Spectroscopic network inversion as a resistor network

Premises and notation

A set of M assigned lines connects N levels. Term values E_i and line positions ν_t are wavenumbers. Line t joins a lower level l(t) to an upper level u(t), and its reading is

ν_t = E_u(t) − E_l(t) + ε_t.   (1)

The assignments are taken as correct, and the errors ε_t as independent, with mean zero and known variances σ_t² > 0. The network is the graph with the levels as nodes and the lines as edges; a line measured twice counts as two edges. It has n connected components.

Row t of the M × N incidence matrix A holds +1 in column u(t), −1 in column l(t) and zeros elsewhere, so that ν = AE + ε. Let V = diag(σ_t²) and W = V⁻¹. The estimate Ê minimises

χ² = (ν − AE)ᵀW(ν − AE).

The fitted lines are AÊ and the residuals are ρ = ν − AÊ. The associated electrical circuit is the same graph with a resistance σ_t² in place of line t.

Statement

(a) The estimate solves

LÊ = AᵀWν,   L = AᵀWA,   (2)

where L is the graph Laplacian with conductances 1/σ_t². The term values are determined up to one additive constant in each component.

(b) For two levels of one component, Ê_i − Ê_j is unbiased and

Var(Ê_i − Ê_j) = R_ij,   (3)

the effective resistance between nodes i and j.

(c) The network has f = M − N + n independent cycles. The minimum of χ² is a function of their misclosures, the signed sums of the readings around them, and has mean f. For Gaussian errors it follows the chi-squared distribution with f degrees of freedom.

(d) The leverage h_t of a line, the derivative of its fitted value with respect to its own reading, obeys

h_t = R_u(t)l(t)/σ_t²,   Σ_t h_t = N − n.   (4)

The residual has variance σ_t²(1 − h_t). A line on no cycle has h_t = 1, and a line on a cycle has h_t < 1.

(e) If the levels have definite parity and all lines are one-photon electric-dipole transitions, the network is bipartite, and every cycle has an even number of lines.

Proof

(a) Setting the gradient of χ² to zero gives (2). The diagonal element L_ii is the sum of 1/σ_t² over the lines that meet level i. For i ≠ j, L_ij is minus the sum over the lines that join i and j. This is the weighted Laplacian. For any vector x,

xᵀLx = Σ_t (x_u(t) − x_l(t))²/σ_t².

The null vectors of L and of A are therefore the vectors that are constant on each component, and both matrices have rank N − n.

Choose one reference level in each component and put its term value at zero. Striking the reference rows and columns from L leaves a positive definite matrix. Let G be its inverse, filled up with zeros in the struck rows and columns. Then

Ê = GAᵀWν.   (5)

(b) Measure the true term values from the same references. Then GLE = E, and (5) becomes Ê = E + GAᵀWε. The estimate is unbiased, with covariance matrix GAᵀWVWAG = GLG = G.

Let v be a vector whose entries sum to zero in each component, and put φ = Gv. The equation Lφ = v holds at the non-reference nodes by construction. It holds at the references because the entries of both sides sum to zero in each component. Define

I_t = (φ_u(t) − φ_l(t))/σ_t².

This is Ohm's law for the current from the upper to the lower node at potentials φ. The equation Lφ = v then reads AᵀI = v, which is Kirchhoff's current law with currents v fed in from outside. From (5),

vᵀÊ = Σ_t I_t ν_t,   Var(vᵀÊ) = Σ_t σ_t² I_t² = vᵀφ.   (6)

An error in a reading thus enters the estimate multiplied by the current in that line, and the variance is the dissipated power. For a unit current that enters at i and leaves at j, vᵀφ = φ_i − φ_j = R_ij, which proves (3).

(c) A spanning forest, one tree for each component, contains N − n lines. Each of the other f lines closes one cycle with the forest. Form the f × M matrix C with one row for each such cycle: +1 for a line traversed upward, −1 for a line traversed downward, and 0 otherwise. The rows are independent, since each contains a line that the others lack. Term values cancel around a cycle, so CA = 0. As A has rank M − f, the rows of C span the null space of Aᵀ.

The misclosures d = Cν = Cε have mean zero and covariance T = CVCᵀ. Equation (2) says AᵀWρ = 0, so Wρ = Cᵀλ for some vector λ. Since Cρ = d, it follows that Tλ = d and

ρ = VCᵀT⁻¹d,   χ²_min = dᵀT⁻¹d.   (7)

The f entries of T^(−1/2)d are uncorrelated and have unit variance, so the sum of their squares has mean f. For Gaussian errors they are independent standard normal variables, which gives the chi-squared distribution.

(d) The fitted lines are Hν with H = AGAᵀW. Row t of A, taken as v, feeds a unit current through the two ends of line t, so H_tt = R_u(t)l(t)/σ_t². The sum of the leverages is tr H = tr(GL) = N − n, because GL has diagonal element 1 at each non-reference level and 0 at each reference.

With C_t for column t of C, equation (7) gives a second form,

1 − h_t = σ_t² C_tᵀT⁻¹C_t.   (8)

The covariance of the residuals is VCᵀT⁻¹CV, whose diagonal is σ_t²(1 − h_t). Since T is positive definite, h_t = 1 is equivalent to C_t = 0, that is, to the line lying on no cycle. A fixed offset b in reading t adds bC_t to d, and so raises the mean of χ²_min by

b²(1 − h_t)/σ_t².   (9)

(e) Space inversion reverses the electric dipole operator μ. For states of parities p_i and p_j, each ±1, this gives ⟨i|μ|j⟩ = −p_i p_j⟨i|μ|j⟩. A nonzero matrix element requires p_i p_j = −1. Every line then joins an even level to an odd one, and a path returns to its starting parity after an even number of lines. If no pair of levels is measured twice, a cycle has at least four lines.

Inverse problem: rotation-inversion levels of a model of NH₃

The model is a symmetric top with inversion doubling and without hyperfine structure. Its levels are (J, K, s) and (J, K, a), where J is the rotational angular momentum, K the magnitude of its projection on the symmetry axis, and s and a denote the symmetric and antisymmetric inversion states. The parity is taken as (−1)^K for s and −(−1)^K for a. The lines obey ΔK = 0, ΔJ = 0, ±1 and s ↔ a, so each joins opposite parities.

The following readings were made for the exercise and rounded to four decimals; all results belong to the model. The inversion lines (ΔJ = 0) have standard deviation σ_Q = 0.0005 cm⁻¹ and the rotation-inversion lines (ΔJ = 1) have σ_R = 0.0010 cm⁻¹. The errors, rounding included, are treated as Gaussian.

Line   Transition   Reading in cm⁻¹
1   (1,1,s) → (1,1,a)   0.7973
2   (2,1,s) → (2,1,a)   0.7766
3   (3,1,s) → (3,1,a)   0.7472
4   (1,1,s) → (2,1,a)   40.7625
5   (1,1,a) → (2,1,s)   39.1869
6   (2,1,s) → (3,1,a)   60.6748
7   (2,1,a) → (3,1,s)   59.1520
8   (2,2,s) → (2,2,a)   0.7976
9   (3,2,s) → (3,2,a)   0.7683
10   (2,2,s) → (3,2,a)   60.7241
11   (2,2,a) → (3,2,s)   59.1567

The unknowns are the term values and the rotational constants of the K = 1 levels, each with its uncertainty.

Consistency

There are M = 11 lines, N = 10 levels and n = 2 components, one for each K, so f = 3. The K = 1 component is a ladder of two four-line cycles that share line 2. The K = 2 component is a single four-line cycle. Leaving lines 4, 6 and 10 out of the spanning forest gives the misclosures

d₁ = ν₄ − ν₅ − ν₁ − ν₂ = 0.0017 cm⁻¹,
d₂ = ν₆ − ν₇ − ν₂ − ν₃ = -0.0010 cm⁻¹,
d₃ = ν₁₀ − ν₁₁ − ν₈ − ν₉ = 0.0015 cm⁻¹.

Write q = σ_Q², r = σ_R² and Z = 2q + 2r for the resistance around one such cycle. The diagonal elements of T are all Z. The shared line gives T₁₂ = T₂₁ = q, and the remaining elements vanish. Solving Tλ = d,

λ₁ = (Zd₁ − qd₂)/(Z² − q²),   λ₂ = (Zd₂ − qd₁)/(Z² − q²),   λ₃ = d₃/Z.

Hence χ²_min = d₁λ₁ + d₂λ₂ + d₃λ₃ = 2.61. With three degrees of freedom the probability of a larger value is 0.46, so the readings pass a test at the 5 percent level.

Term values

By (7) the residuals are

ρ₁ = −qλ₁,   ρ₂ = −q(λ₁ + λ₂),   ρ₃ = −qλ₂,
ρ₄ = −ρ₅ = rλ₁,   ρ₆ = −ρ₇ = rλ₂,
ρ₈ = ρ₉ = −qλ₃,   ρ₁₀ = −ρ₁₁ = rλ₃.

The corrected lines ν_t − ρ_t close every cycle, so their signed sum along any path from a reference gives the term value (5). The references are (1,1,s) for K = 1 and (2,2,s) for K = 2. By (3) each standard deviation is the square root of the resistance G_ii between the level and its reference.

Level   Term value in cm⁻¹   Standard deviation in cm⁻¹
(1,1,a)   0.79748   0.00047
(2,1,s)   39.98511   0.00079
(2,1,a)   40.76177   0.00077
(3,1,s)   99.91330   0.00105
(3,1,a)   100.66038   0.00106
(2,2,a)   0.79775   0.00047
(3,2,s)   59.95505   0.00079
(3,2,a)   60.72350   0.00077

For example, (3,2,s) is joined to its reference by two parallel paths of resistance q + r, so its variance is (q + r)/2.

The inversion splitting δ of the doublet J = 2, K = 1 is the voltage-measurement problem for three parallel paths: line 2, of resistance q, and two detours of resistance q + 2r each. Dividing a unit current among them and using (6),

δ = [(q + 2r)ν₂ + q(ν₄ − ν₅ − ν₁) + q(ν₆ − ν₇ − ν₃)]/(3q + 2r),
Var δ = q(q + 2r)/(3q + 2r).

The result is δ = 0.77666 ± 0.00045 cm⁻¹, where ± denotes one standard deviation. Var δ is the sum of the variances of the two term values of the doublet minus twice their covariance. Here the covariance exceeds half of each variance, so the uncertainty of δ is smaller than that of either term value.

The uncertainty of δ levels off at σ_Q as the rotation-inversion lines become less precise, while the uncertainties of the two term values keep growing. The plot shows these three standard deviations, each the square root of an effective resistance, against σ_R with σ_Q held at 0.0005 cm⁻¹. For large σ_R, line 2 carries almost all of a current between the two levels of the doublet, whereas a current to the reference (1,1,s) must still pass through the large resistances of lines 4 and 5.

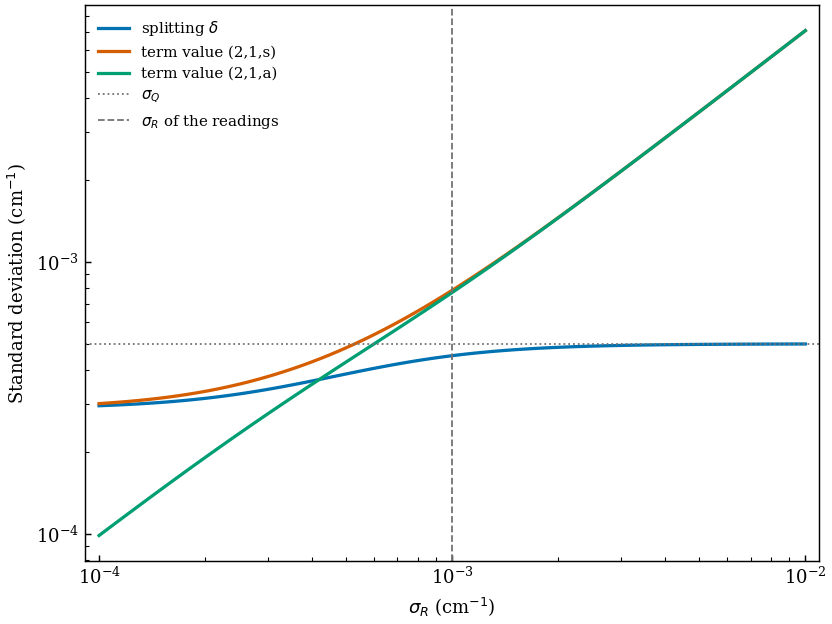

An energy contribution that depends on K alone, such as a term proportional to K², is constant on each component. By (a) these lines leave it undetermined. One further line between the components would fix their separation, but it would leave f = 3 and have leverage 1, so no cycle would test it.

Leverages

Equation (8) gives:

Lines   1 − h_t   h_t
1, 3   qZ/(Z² − q²)   0.899
2   2q/(Z + q)   0.818
4, 5, 6, 7   rZ/(Z² − q²)   0.596
8, 9   q/Z   0.900
10, 11   r/Z   0.600

The eleven leverages sum to 8 = N − n. By (9), an offset of 3σ_t/√(1 − h_t) raises the mean of χ²_min by 9. This offset is 0.0035 cm⁻¹ for line 2 and 0.0047 cm⁻¹ for line 4. Lines 1, 4 and 5 have the same column of C up to sign, so the misclosures cannot tell which of the three carries an offset.

Rotational constants

Let m_J be the mean of the s and a term values at given J and K = 1. The model for these doublet centres is

m_J = m₀ + BJ(J + 1) − DJ²(J + 1)²,

with a constant m₀, the rotational constant B and the centrifugal constant D. The two spacings are X = m₂ − m₁ = 4B − 32D and Y = m₃ − m₂ = 6B − 108D, so

B = (27X − 8Y)/60,   D = (3X − 2Y)/120.   (10)

To estimate X by (6), feed a current 1/2 into each J = 2 level and draw 1/2 from each J = 1 level. Kirchhoff's law is satisfied by potential 0 at J = 1 and potential r/2 at J = 2 and J = 3. Lines 4 and 5 then carry 1/2 each, and the other lines carry nothing. The same argument one step higher applies to Y. The estimates are

X = (ν₄ + ν₅)/2,   Y = (ν₆ + ν₇)/2.

Each has variance r/2, and they are independent because they share no reading. Carrying these errors through (10),

Var B = (27² + 8²)r/(2·60²),
Var D = (3² + 2²)r/(2·120²),
Cov(B, D) = (27·3 + 8·2)r/(2·60·120).

The readings give

B = 10.00016 ± 0.00033 cm⁻¹,
D = 0.000811 ± 0.000021 cm⁻¹,

with correlation coefficient 0.955. The K = 1 readings were made from the assumed model values B = 10.0000 cm⁻¹ and D = 0.0008 cm⁻¹. The estimates lie 0.49 and 0.51 standard deviations from these values.

Since CA = 0, a systematic error of the form Ax changes no misclosure and passes into the term values. A common offset b in lines 4 and 5 is of this form: it raises all four levels with J = 2 and J = 3 of the K = 1 component by b. It leaves χ²_min unchanged and shifts B by 9b/20 and D by b/40.